Dear colleague,

Take an n-type 4H-SiC film of thickness t = 1 µm, bonded on an oxide of thickness d = 2 µm above a conducting substrate. The drift region runs from a p body at x = 0 (source end) to an n⁺ contact at x = L (drain end), with L = 20 µm. Body and substrate are at zero potential, and the drain is at V = 600 V. I use assumed relative permittivities of 10 for the film and 4 for the oxide, so the numbers below belong to this model film.

QUESTION

The uniform donor density N is set so that the surface field has equal peaks at the two ends. What happens, in sign and size, when one of these is changed?

(a) The oxide thickness is doubled, and N is reset for equal peaks.
(b) The drift length is halved, and N is reset for equal peaks.
(c) The drain voltage is raised to 720 V, and N is kept.
(d) N is raised by 10 %, and the voltage is kept.

THE MODEL

The premises are these. The film is fully depleted and its donors are all ionised. Built-in potentials and interface charge are left out. The normal field vanishes at the top surface, y = 0. The potential is parabolic in depth, and the oxide field is vertical and uniform in depth. With φ(x) the surface potential, the potential in the film is then

ψ(x,y) = φ(x) [1 − y²/(2λ²)].

Continuity of the normal displacement at y = t requires

ε φ t/λ² = (ε_ox/d) φ [1 − t²/(2λ²)],

where ε and ε_ox are the absolute permittivities of film and oxide. Hence

λ² = t²/2 + (ε/ε_ox) t d.

Poisson's equation at the surface becomes

φ″ − φ/λ² = −qN/ε, with φ(0) = 0 and φ(L) = V.

Write U = qNλ²/ε, which is a voltage measuring the doping. The solution is

φ = U + [(V − U) sinh(x/λ) − U sinh((L − x)/λ)] / sinh(L/λ).

I call E = dφ/dx the field strength; the field vector points towards the source. For 0 < U < V, E is positive throughout. It falls away from the source end, because φ″(0) = −U/λ², and rises into the drain end, because φ″(L) = (V − U)/λ². Since E″ = E/λ² > 0, E has one minimum between the ends, and its peaks are the end values E_S and E_D.

Let T = tanh(L/(2λ)). Differentiating φ and taking the sum and difference of the end values gives

E_S + E_D = V/(λT),
E_S − E_D = (2U − V) T/λ.

The peaks are equal when U = V/2, that is, when

N = εV/(2qλ²),

and each peak is then

P = V/(2λT) = (V/(2λ)) coth(L/(2λ)).

The sum of the peaks does not contain N. At fixed V, L and λ, the equal-peak doping therefore gives the lowest value of the larger peak.

For the starting film, λ = 2.35 µm, N = 3.01 × 10¹⁶ cm⁻³ and P = 128 V/µm.

PREDICTIONS BY REASONING

(a) A thicker oxide couples the film more weakly to the substrate, so λ grows. The equal-peak doping varies as 1/λ² and must fall. Doubling d doubles the oxide term of λ² but leaves t²/2 alone, so λ² less than doubles and N falls by less than half.

The peak falls too. With z = L/(2λ), P = (V/L) z coth z, and the derivative of z coth z is (½ sinh 2z − z)/sinh² z, which is positive. A larger λ means a smaller z and a smaller P. Because λ grows by less than √2 while coth z increases, P falls by less than a factor √2.

(b) The length does not appear in the equal-peak doping, so N stays put. The peak rises, because coth(L/(2λ)) grows as L shrinks. The mean field V/L doubles, but the peak does not: with s = tanh(L/(4λ)), the ratio of new to old peak is 2/(1 + s²), which lies between 1 and 2. Here L/λ = 8.53, so s is close to 1 and the rise is small.

(c) The equation is linear. With the donors unchanged, the added potential obeys the equation without a source term:

δφ = δV sinh(x/λ)/sinh(L/λ).

Its slope is positive everywhere and greatest at the drain. Both peaks rise, but the drain peak takes most of the increase. For L much longer than λ, the added drain field tends to δV/λ, while P tends to V/(2λ). The fractional rise at the drain therefore approaches twice the fractional rise in voltage.

(d) Added donors produce an added potential that is zero at both ends and positive between them. This symmetric hump slopes up at the source and down at the drain. The source peak rises and the drain peak falls by the same amount.

PREDICTIONS BY CALCULATION

(a) With d = 4 µm, λ becomes 3.24 µm. The equal-peak doping drops to 1.58 × 10¹⁶ cm⁻³, a fall of 47.6 %. The peak drops to 93.0 V/µm, a fall of 27.4 %.

(b) With L = 10 µm, N remains 3.01 × 10¹⁶ cm⁻³. The peak becomes 132 V/µm, a rise of 2.8 %.

(c) Let the voltage rise by the fraction δ while U keeps its old value V/2. The sum and difference formulas give

E_D = P [1 + δ(1 + T²)],
E_S = P [1 + δ(1 − T²)].

For δ = 20 %, the drain peak rises by 40.0 % to 179 V/µm. The source peak rises by 0.016 %.

(d) Let N rise by the fraction δ at the original voltage, so that U = (1 + δ)V/2. Then

E_S = P (1 + δT²),
E_D = P (1 − δT²).

For δ = 10 %, the source peak becomes 141 V/µm and the drain peak 115 V/µm. Each has moved by 9.99 % of P.

All four cases keep U between 0 and V, so the peaks stay at the ends as assumed.

Where along the film does the field change when only the voltage or only the doping is raised? The surface field E(x) is plotted for the starting film and for cases (c) and (d), all with t = 1 µm, d = 2 µm and L = 20 µm. The higher voltage lifts the curve almost entirely near the drain, while the added donors lift it at the source end and lower it equally at the drain end.

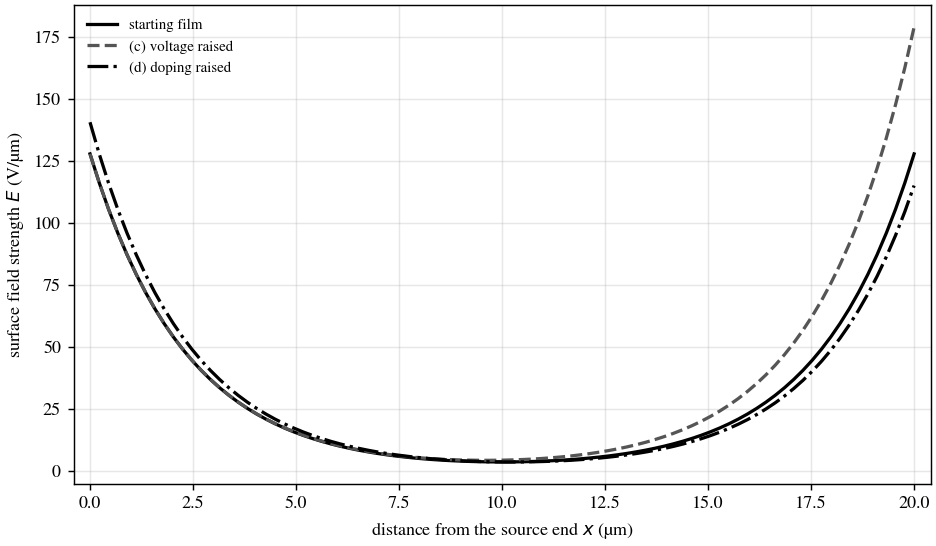

Cases (c) and (d) also combine. If voltage and doping rise by the same fraction δ, linearity lets us add the responses. The drain gains δ(1 + T²) − δT² = δ, and the source gains δ(1 − T²) + δT² = δ. Resetting the doping for 720 V thus restores equal peaks at 154 V/µm, compared with 179 V/µm at the drain when the old doping is kept.